# Spanning trees, the $q\to0$ Potts model and resistor networks

## 1. Graphs, trees and the Laplacian

Let $\mathcal G$ be a finite connected graph with $N\ge2$ vertices and $M$ edges. Each edge joins two distinct vertices, and several edges may join the same pair. The mean coordination number is $z=2M/N$. Edge $e$ carries a weight $g_e>0$, which is also the conductance of an ohmic resistor $R_e=1/g_e$ placed on that edge. These premises hold throughout.

A subset $A$ of the edges defines a spanning subgraph, consisting of all $N$ vertices and the $|A|$ edges of $A$. Let $k(A)$ be its number of connected components, isolated vertices included. Build $A$ one edge at a time from the empty set, which has $N$ components. Each new edge either merges two components or closes a cycle inside one. There are $N-k(A)$ steps of the first kind. If $c(A)$ is the number of steps of the second kind, then

$$
|A|=N-k(A)+c(A). \tag{1}
$$

By (1), $c(A)$ does not depend on the order of the steps, and it vanishes precisely when $A$ contains no cycle.

A subset with $c=0$ is a *forest*. A forest with $k=1$ is a *spanning tree*, and by (1) it has $N-1$ edges. Conversely, a subset of $N-1$ edges has $c=k-1$, so it is either a spanning tree or contains a cycle. At least one spanning tree exists, because edges lying on cycles can be deleted from $\mathcal G$ one at a time without disconnecting it.

Write $g(A)=\prod_{e\in A}g_e$. The *tree sum* and the probability of a spanning tree $S$ are defined by

$$
\mathcal T=\sum_{S\ \text{tree}}g(S),\qquad \Pr(S)=\frac{g(S)}{\mathcal T}. \tag{2}
$$

When all $g_e=1$, the tree sum is the number $\tau$ of spanning trees. When all $g_e$ are equal, each tree has probability $1/\tau$.

Let $d_{ij}$ be the column vector with entry $+1$ at vertex $i$, entry $-1$ at vertex $j$ and zeros elsewhere. Give each edge an arbitrary orientation. The *incidence matrix* $B$ has $N$ rows and $M$ columns, and its column for an edge directed from $i$ to $j$ is $d_{ij}$. With $\Gamma$ the diagonal matrix of the $g_e$, the *Laplacian* is

$$
L=B\,\Gamma B^{\mathsf T}. \tag{3}
$$

Its diagonal entry $L_{ii}$ is the sum of the conductances meeting at $i$. Its off-diagonal entry $L_{ij}$ is minus the sum of the conductances joining $i$ and $j$. Neither depends on the orientations. For a real vector $V$ with one entry per vertex,

$$
V^{\mathsf T}LV=\sum_{e=(ij)}g_e\,(V_i-V_j)^2\ge0 .
$$

The sum vanishes precisely when $V$ takes equal values at the two ends of every edge, which on a connected graph means that $V$ is constant. The real symmetric matrix $L$ therefore has one zero eigenvalue, with a constant eigenvector, and $N-1$ positive eigenvalues $\lambda_1,\dots,\lambda_{N-1}$. Their eigenvectors $u_1,\dots,u_{N-1}$ are chosen real and orthonormal.

## 2. The matrix-tree theorem

Choose any vertex $r$. Let $B^{(r)}$ be $B$ without row $r$, and let $L^{(r)}$ be $L$ without row and column $r$. Equation (3) gives

$$
L^{(r)}=B^{(r)}\,\Gamma\,B^{(r)\mathsf T}.
$$

For a set $S$ of $N-1$ edges, let $B^{(r)}_S$ be the square matrix formed by the corresponding columns of $B^{(r)}$.

**Lemma.** The determinant of $B^{(r)}_S$ is $\pm1$ if $S$ is a spanning tree and $0$ otherwise.

If $S$ is not a tree, it contains a cycle. Go round the cycle and add the columns of its edges, with a plus sign for an edge traversed along its orientation and a minus sign otherwise. Each vertex of the cycle is entered once and left once, so the sum is the zero vector. The columns are linearly dependent and the determinant vanishes.

If $S$ is a tree, use induction on $N$. For $N=2$ the matrix has the single entry $\pm1$. For larger $N$, the degrees of the vertices in the tree are at least 1 and add up to $2(N-1)$, so at least two vertices have degree 1. One of them differs from $r$, and its row contains a single nonzero entry, $\pm1$. Expansion along that row leaves, up to a sign, the corresponding determinant for the tree with that vertex and its edge removed. This smaller determinant is $\pm1$ by the induction hypothesis, which proves the lemma.

The Cauchy–Binet formula states that, for an $m\times M$ matrix $X$ and an $M\times m$ matrix $Y$ with $m\le M$, the determinant of $XY$ is the sum, over all sets of $m$ indices, of the minor of $X$ on those columns times the minor of $Y$ on those rows. Take $m=N-1$, $X=B^{(r)}\Gamma$ and $Y=B^{(r)\mathsf T}$. Each column of $X$ carries a factor $g_e$, so

$$
\det L^{(r)}=\sum_{|S|=N-1}g(S)\,\bigl(\det B^{(r)}_S\bigr)^2=\mathcal T. \tag{4}
$$

This is the **matrix-tree theorem**. It shows that $\det L^{(r)}$ is positive and the same for every choice of $r$.

To express $\mathcal T$ through the eigenvalues, consider

$$
\det(L+x\mathbb 1)=x\prod_{a=1}^{N-1}(\lambda_a+x).
$$

On the right, the coefficient of the first power of $x$ is $\prod_a\lambda_a$. On the left, a term linear in $x$ arises by taking $x$ from one diagonal position $r$ and multiplying it by the minor $\det L^{(r)}$. By (4) each of the $N$ positions contributes $\mathcal T$. Equating the coefficients gives

$$
\boxed{\ \mathcal T=\frac1N\prod_{a=1}^{N-1}\lambda_a\ } \tag{5}
$$

With unit weights, (5) is the number of spanning trees $\tau$.

## 3. Spanning trees as a limit of the Potts model

Place a spin $\sigma_i\in\{1,\dots,q\}$ on each vertex, with the energy

$$
H=-\sum_{e=(ij)}J_e\,\delta_{\sigma_i\sigma_j},\qquad J_e>0 .
$$

At inverse temperature $\beta$ define $v_e=\exp(\beta J_e)-1>0$. Since the Kronecker delta is 0 or 1, the Boltzmann factor of an edge equals $1+v_e\delta_{\sigma_i\sigma_j}$, and the partition function is

$$
Z=\sum_{\{\sigma\}}\ \prod_{e=(ij)}\bigl(1+v_e\,\delta_{\sigma_i\sigma_j}\bigr).
$$

Expand the product, and let $A$ be the set of edges from which the second term is taken. The deltas force all spins in a component of $A$ to be equal. Each component can take any of the $q$ values, so the spin sum gives $q^{k(A)}$:

$$
Z=\sum_A q^{k(A)}\prod_{e\in A}v_e. \tag{6}
$$

This is the Fortuin–Kasteleyn representation. It is a polynomial in $q$, and we take it as the definition of $Z$ for every real $q>0$. Its terms are positive, so dividing them by $Z$ defines a probability distribution on the subsets $A$, the *random-cluster distribution*. The components of $A$ are called clusters.

Fix a reference resistance $R_0$ and set

$$
v_e=v\,w_e,\qquad w_e=R_0\,g_e,\qquad \varepsilon=\frac qv ,
$$

with the dimensionless numbers $w_e$ held constant and $w(A)=\prod_{e\in A}w_e$. By (1), the powers of $q$ and $v$ in a term of (6) can be regrouped as

$$
q^{k}\,v^{|A|}=q^{k}\,v^{N-k+c}=q\,v^{N-1}\,\varepsilon^{k-1}\,v^{c}.
$$

Hence

$$
\frac{Z}{q\,v^{N-1}}=\sum_A\varepsilon^{\,k(A)-1}\,v^{\,c(A)}\,w(A). \tag{7}
$$

Both exponents are nonnegative integers. Each component beyond the first costs a factor $\varepsilon$, and each independent cycle costs a factor $v$. The terms in which both exponents vanish are the spanning trees, and they add up to $R_0^{N-1}\mathcal T$.

For $\varepsilon\le1$ and $v\le1$, every other term is at most $\max(\varepsilon,v)\,w(A)$. The sum of $w(A)$ over all subsets is $\prod_e(1+w_e)$, so

$$
0\le\frac{Z}{q\,v^{N-1}}-R_0^{N-1}\mathcal T\le\max(\varepsilon,v)\prod_e(1+w_e).
$$

On a fixed finite graph the upper bound tends to zero when $\varepsilon$ and $v$ both do, whatever their ratio. Since $q=\varepsilon v$ then vanishes as well,

$$
\boxed{\ \lim_{\substack{q\to0,\ v\to0\\ q/v\to0}}\frac{Z}{q\,v^{N-1}}=R_0^{N-1}\,\mathcal T\ } \tag{8}
$$

For equal couplings, $w_e=1$, the limit is $\tau$. The path $q=v^2$ with $v\to0$ meets all the conditions. Dividing each term of (7) by the whole sum shows that the random-cluster distribution tends to the tree distribution (2).

Equation (7) also shows what each condition does. If $v\to0$ at fixed $\varepsilon$, cycles are removed and all forests survive, with weights $\varepsilon^{k-1}w(A)$. If $q\to0$ at fixed $v$, disconnected subgraphs are removed and all connected ones survive, with weights $v^{c}w(A)$. The spanning trees are the subgraphs common to these two families.

## 4. Effective resistance

Let a steady current $I$ enter the network at vertex $i$ and leave it at another vertex $j$, and let $V$ be the vector of vertex potentials. The potential drops along the oriented edges are the entries of $B^{\mathsf T}V$. By Ohm's law the edge currents are the entries of $\Gamma B^{\mathsf T}V$. Multiplication by $B$ gives the net current flowing out of each vertex through the resistors, so Kirchhoff's current law reads

$$
LV=I\,d_{ij}. \tag{9}
$$

The *effective resistance* is $R_{ij}=(V_i-V_j)/I$, with all resistors in place, including any that join $i$ and $j$ directly.

The vector $d_{ij}$ is orthogonal to the constant vector. Equation (9) is therefore solvable, and its solution is $V=I\sum_a u_a\,(u_a^{\mathsf T}d_{ij})/\lambda_a$ plus an arbitrary constant. The constant drops out of $V_i-V_j=d_{ij}^{\mathsf T}V$, leaving

$$
R_{ij}=\sum_{a=1}^{N-1}\frac{\bigl[u_a(i)-u_a(j)\bigr]^2}{\lambda_a}. \tag{10}
$$

A second expression follows by fixing the constant through $V_j=0$. The entries on each side of (9) sum to zero, so row $j$ follows from the other rows and can be dropped. What remains is a linear system with the invertible matrix $L^{(j)}$, whose right-hand side has the single nonzero entry $I$ in row $i$. Cramer's rule gives

$$
R_{ij}=\frac{\det L^{(ij)}}{\det L^{(j)}}, \tag{11}
$$

where $L^{(ij)}$ is $L$ without rows and columns $i$ and $j$. For $N=2$ the determinant of the empty matrix is taken to be 1.

The denominator of (11) is $\mathcal T$. To identify the numerator, add an extra edge of conductance $x$ between $i$ and $j$, and compute the tree sum of the enlarged graph in two ways.

First, the extra edge changes $L^{(j)}$ by adding $x$ to the diagonal entry of vertex $i$. A determinant is linear in each row, so by (4) the new tree sum is $\mathcal T+x\det L^{(ij)}$.

Second, the trees that avoid the extra edge are the trees of $\mathcal G$ and contribute $\mathcal T$. Removing the extra edge from a tree that uses it leaves a forest of two components, one containing $i$ and the other $j$. Conversely, adding the edge to any such forest gives a tree. Let $\mathcal F_{ij}$ be the sum of $g(A)$ over these two-component forests separating $i$ from $j$. The new tree sum is then $\mathcal T+x\mathcal F_{ij}$.

Comparison gives $\det L^{(ij)}=\mathcal F_{ij}$, and (11) becomes

$$
R_{ij}=\frac{\mathcal F_{ij}}{\mathcal T}. \tag{12}
$$

The same ratio appears in the Potts model. A subset in which $i$ and $j$ lie in different clusters has $k\ge2$, so its term in (7) contains at least one factor $\varepsilon$. Divide the sum of these terms by $\varepsilon$ and take the limit of (8). The surviving terms have $k=2$ and $c=0$. They have $N-2$ edges each and add up to $R_0^{N-2}\mathcal F_{ij}$. Normalising by (8) and using (12),

$$
\lim\ \frac vq\,\Pr(i\text{ and }j\text{ in different clusters})=\frac{R_{ij}}{R_0}. \tag{13}
$$

The effective resistance thus gives the leading coefficient of the probability that two vertices are disconnected in the tree limit.

## 5. The probability that an edge belongs to the tree

Let $e$ be an edge of $\mathcal G$ with ends $i$ and $j$, and write $R_e^{\rm eff}=R_{ij}$. A forest that separates $i$ from $j$ cannot contain $e$, and adding $e$ to it gives a spanning tree. Removing $e$ from a tree that contains it reverses this step. The trees containing $e$ therefore have total weight $g_e\mathcal F_{ij}$. By (2) and (12), the probability that $e$ belongs to the tree is

$$
\boxed{\ P_e=\frac{g_e\,\mathcal F_{ij}}{\mathcal T}=\frac{R_e^{\rm eff}}{R_e}\ } \tag{14}
$$

The current through $e$ is $g_e(V_i-V_j)=g_eR_{ij}I$. Hence $P_e$ is also the fraction of a current fed in across the ends of $e$ that flows through $e$ itself.

Each tree weight contains $g_e$ to the power 0 or 1. The operator $g_e\,\partial/\partial g_e$ acting on $\mathcal T$ therefore selects the trees that contain $e$, which gives another form of the probability:

$$
P_e=g_e\,\frac{\partial\ln\mathcal T}{\partial g_e}. \tag{15}
$$

If the resistor $e$ is cut out, the tree sum falls to $(1-P_e)\mathcal T$. This is positive precisely when the remaining graph is connected. In that case let $R_e^{\rm open}$ be the resistance of the remaining network between $i$ and $j$. That network and the resistor $e$ are in parallel, so $1/R_e^{\rm eff}=1/R_e+1/R_e^{\rm open}$, and (14) gives

$$
R_e^{\rm open}=R_e\,\frac{P_e}{1-P_e}. \tag{16}
$$

### The sum rule

The sum of $P_e$ over all edges is the mean number of edges in the tree. Every tree has $N-1$ edges, so

$$
\sum_e\frac{R_e^{\rm eff}}{R_e}=N-1. \tag{17}
$$

This is Foster's theorem, and its derivation uses no symmetry of the network.

### Edge-transitive networks

Add two premises: all resistors have the same value $R$, and the graph is *edge-transitive*, meaning that any edge can be carried into any other by a symmetry of the graph. A symmetry maps spanning trees one-to-one onto spanning trees, and these are now equally probable. All $M$ probabilities $P_e$ are therefore equal, and (17) fixes their value:

$$
\boxed{\ P_e=\frac{N-1}{M},\qquad R^{\rm eff}=\frac{2R}{z}\Bigl(1-\frac1N\Bigr)\ } \tag{18}
$$

On a finite edge-transitive graph the resistance across an edge lies below $2R/z$ by $R/M$. Along a sequence of such graphs with fixed $z$ and $N\to\infty$,

$$
R^{\rm eff}\to\frac{2R}{z}.
$$

The honeycomb, square, triangular and simple cubic lattices form such sequences when they are closed periodically with the same number of cells along each primitive vector. Translations then relate parallel bonds, and rotations relate the different bond directions. The limits are $2R/3$ for the honeycomb lattice ($z=3$), $R/2$ for the square lattice ($z=4$), and $R/3$ for the triangular and simple cubic lattices ($z=6$).

If the resistors are equal but the graph is not edge-transitive, (17) shows that the expression for $R^{\rm eff}$ in (18) gives the average of $R_e^{\rm eff}$ over the edges.

## 6. Entropy of spanning trees on the square lattice

Take an $n\times n$ square lattice with periodic boundaries, $n\ge3$, and unit weights, so that $N=n^2$. Its $\tau_n$ spanning trees are equally probable. The entropy per site, in units of Boltzmann's constant, is defined as

$$
s=\lim_{n\to\infty}\frac{\ln\tau_n}{n^2}.
$$

At each site the Laplacian takes four times the value there and subtracts the values at the four neighbours. Its eigenvectors are plane waves with wave vectors $(2\pi l/n,\,2\pi m/n)$, where $l,m=0,\dots,n-1$, and its eigenvalues are

$$
\lambda_{lm}=4-2\cos\frac{2\pi l}{n}-2\cos\frac{2\pi m}{n}.
$$

The zero eigenvalue is $\lambda_{00}$.

**The product over $m$.** The $n$th roots of unity $\omega_m=\exp(2\pi\mathrm i\,m/n)$ satisfy $\prod_m(y-\omega_m)=y^n-1$. Put $y=\exp\theta$ with $\theta$ real, so that $|y-\omega_m|^2=y\,[2\cosh\theta-2\cos(2\pi m/n)]$. Taking the squared modulus of the product and dividing by $y^n$ gives

$$
\prod_{m=0}^{n-1}\Bigl(2\cosh\theta-2\cos\frac{2\pi m}{n}\Bigr)=4\sinh^2\frac{n\theta}{2}. \tag{19}
$$

For $l\ne0$, the product of the $\lambda_{lm}$ over $m$ has this form with $\cosh\theta_l=2-\cos(2\pi l/n)$. By the half-angle formulas,

$$
\theta_l=2\operatorname{arsinh}\Bigl(\sin\frac{\pi l}{n}\Bigr).
$$

For $l=0$ the factor with $m=0$ has to be omitted. Divide (19) by that factor, $4\sinh^2(\theta/2)$, and let $\theta\to0$. The result is $n^2$, which cancels the factor $1/N$ in (5). Thus

$$
\tau_n=\prod_{l=1}^{n-1}4\sinh^2\frac{n\theta_l}{2}, \tag{20}
$$

and taking the logarithm,

$$
\frac{\ln\tau_n}{n^2}=\frac1n\sum_{l=1}^{n-1}\theta_l+\frac{2}{n^2}\sum_{l=1}^{n-1}\ln\bigl[1-\exp(-n\theta_l)\bigr]. \tag{21}
$$

**The limit $n\to\infty$.** For $1\le l\le n-1$, concavity of the sine gives $\sin(\pi l/n)\ge\sin(\pi/n)\ge2/n$. Concavity of the inverse hyperbolic sine gives $\operatorname{arsinh}x\ge x\operatorname{arsinh}1$ for $0\le x\le1$. Together they imply $n\theta_l\ge4\operatorname{arsinh}1$. Each logarithm in (21) is therefore bounded in magnitude by a constant independent of $n$ and $l$, and the second term is at most of order $1/n$. The first term is a Riemann sum of a continuous function. With $\varphi=\pi l/n$ and the symmetry of the sine about $\pi/2$,

$$
s=\frac4\pi\int_0^{\pi/2}\operatorname{arsinh}(\sin\varphi)\,d\varphi .
$$

**The integral.** Define $K(a)=\int_0^{\pi/2}\operatorname{arsinh}(a\sin\varphi)\,d\varphi$, so that $K(0)=0$ and $s=\frac{4}{\pi}\,K(1)$. The integrand is smooth and may be differentiated under the integral sign. With $t=\cos\varphi$,

$$
K'(a)=\int_0^1\frac{dt}{\sqrt{1+a^2-a^2t^2}}=\frac1a\arcsin\frac{a}{\sqrt{1+a^2}}=\frac{\arctan a}{a}.
$$

The power series of $(\arctan a)/a$ alternates, and its terms decrease to zero uniformly on $0\le a\le1$. It therefore converges uniformly and can be integrated term by term:

$$
K(1)=\int_0^1\frac{\arctan a}{a}\,da=\sum_{m=0}^\infty\frac{(-1)^m}{(2m+1)^2}=G .
$$

The series defines Catalan's constant, $G$ = 0.91597. Hence

$$
\boxed{\ s=\frac{4}{\pi}\,G\ } \tag{22}
$$

which equals 1.166 per site. Equivalently, $\tau_n^{1/N}$ tends to 3.210. By (8), $s$ is also the limit of $N^{-1}\ln[Z/(qv^{N-1})]$ for the square-lattice Potts model with equal couplings, when the tree limit is taken first and $N\to\infty$ afterwards.

## 7. Numerical illustration: a cube of lines and vias

Consider a model wiring cell with two levels. Each level is a square loop of four metal lines, and four vias join corresponding corners of the two loops. With the junctions treated as ideal nodes, the network is the cube graph, with $N=8$, $M$ = 12 and $z=3$. Each line has an assumed resistance $R_{\rm line}=1/g$ of 10 Ω. Each via has an assumed resistance $R_{\rm via}=1/h$, equal to 10 Ω in case A and 30 Ω in case B. The values below are those of this model.

**Spectrum.** Label the vertices by $(x_1,x_2,x_3)$, each coordinate being 0 or 1. A line changes $x_1$ or $x_2$, and a via changes $x_3$. For each triple $p=(p_1,p_2,p_3)$ of zeros and ones, define

$$
u_p(x)=\frac{(-1)^{p_1x_1+p_2x_2+p_3x_3}}{\sqrt8}.
$$

These eight vectors are orthonormal. Changing the coordinate $x_b$ multiplies $u_p$ by $(-1)^{p_b}$. An edge in that direction therefore contributes twice its conductance to the eigenvalue if $p_b=1$, and nothing if $p_b=0$:

$$
\lambda_p=2g\,(p_1+p_2)+2h\,p_3 .
$$

The nonzero eigenvalues are $2g$ (twice), $4g$, $2h$, $2g+2h$ (twice) and $4g+2h$. Equation (5) gives

$$
\mathcal T=\frac{1}{8}\,(2g)^2(4g)(2h)(2g+2h)^2(4g+2h)=2^5\,g^3h\,(g+h)^2(2g+h). \tag{23}
$$

**Counting the trees.** Setting $g=h=1$ gives $\tau$ = 384. By (8), this is also the limit of $Z/(qv^7)$ for the Potts model on the cube with equal couplings.

The coefficient of $g^{7-m}h^m$ in (23) is the number of trees with $m$ vias. For one, two, three and four vias these numbers are 64, 160, 128 and 32. The first and last can be counted directly. A tree with one via has four choices for the via and omits one of the four lines on each level, giving 64 trees. In a tree with four vias, the vias act as four nodes of a ring whose links are doubled. One link is omitted and one of two lines is chosen for each of the other three, giving 32 trees.

**Probabilities and resistances.** The symmetries of the cube that preserve the via direction carry any line into any other line and any via into any other via. Summing (15) over the eight lines gives $8P_{\rm line}=g\,\partial\ln\mathcal T/\partial g$, and summing it over the four vias gives $4P_{\rm via}=h\,\partial\ln\mathcal T/\partial h$. From (23),

$$
P_{\rm line}=\frac{1}{8}\Bigl(3+\frac{2g}{g+h}+\frac{2g}{2g+h}\Bigr),\qquad
P_{\rm via}=\frac{1}{4}\Bigl(1+\frac{2h}{g+h}+\frac{h}{2g+h}\Bigr). \tag{24}
$$

These satisfy $8P_{\rm line}+4P_{\rm via}=7$, as (17) requires.

The resistance across a via can also be found from (10), without reference to trees. The four modes with $p_3=1$ each have $[u_p(i)-u_p(j)]^2=1/2$ across a via, and the other modes contribute zero. Thus

$$
R_{\rm via}^{\rm eff}=\frac{1}{2}\Bigl(\frac1{2h}+\frac{2}{2g+2h}+\frac1{4g+2h}\Bigr)=\frac{P_{\rm via}}{h},
$$

in agreement with (14). Equations (24), (14) and (16) give the following values.

| Quantity | Case A | Case B |
|---|---|---|
| $R_{\rm via}$ (Ω) | 10 | 30 |
| $P_{\rm line}$ | 0.583 | 0.670 |
| $P_{\rm via}$ | 0.583 | 0.411 |
| Mean number of vias in the tree, $4P_{\rm via}$ | 2.33 | 1.64 |
| $R^{\rm eff}_{\rm line}$ (Ω) | 5.83 | 6.70 |
| $R^{\rm eff}_{\rm via}$ (Ω) | 5.83 | 12.3 |
| Resistance across a cut via, $R^{\rm open}_{\rm via}$ (Ω) | 14 | 20.9 |

In case A all resistors have the same value $R$. The cube is edge-transitive under reflections and permutations of the coordinates, so (18) applies and gives $P_e=(N-1)/M$ = 0.583. A given edge belongs to 224 of the 384 trees, and cutting it leaves 160 trees. The resistance across an edge, 5.83 Ω, is $1-1/N=7/8$ of the value $2R/z$ = 6.67 Ω.

In case B the premise of equal resistors is dropped, and the two kinds of edge have different probabilities. A via has a larger effective resistance than in case A but is less likely to belong to the tree, because (14) divides that resistance by the via's own. The mean number of vias in the tree falls by 0.690, and the mean number of lines rises by the same amount, so that the total remains $N-1=7$.

Equation (24) describes this exchange of vias for lines at any via resistance, and the figure shows both probabilities against $R_{\rm via}$ with $R_{\rm line}$ held at 10 Ω. The curves cross in case A, at the edge-transitive value $(N-1)/M$ = 0.583. For $R_{\rm via}\ll R_{\rm line}$ the tree contains all four vias and three lines, so $P_{\rm via}\to1$ and $P_{\rm line}\to3/8$, while for $R_{\rm via}\gg R_{\rm line}$ it keeps only the one via needed to join the levels, so $P_{\rm via}\to1/4$ and $P_{\rm line}\to3/4$.

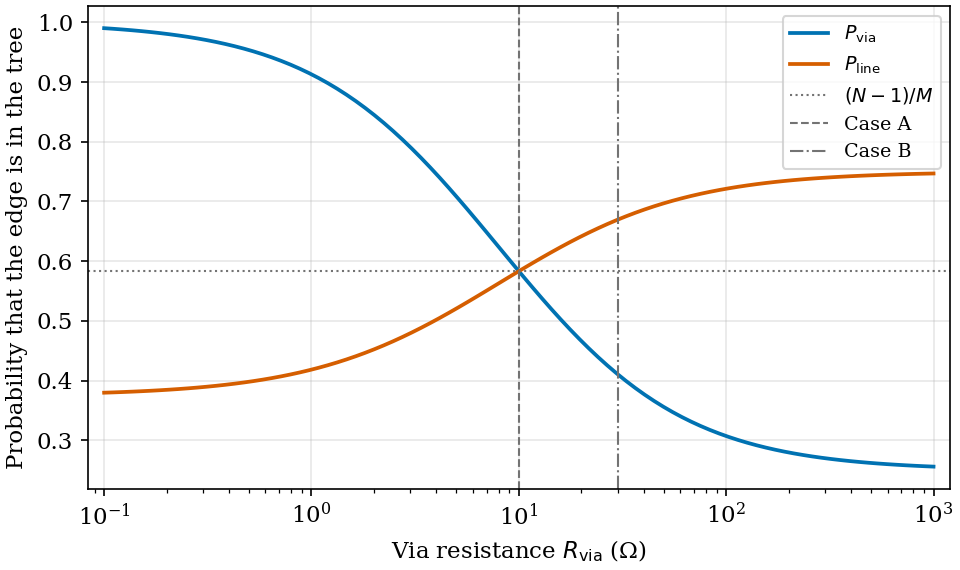

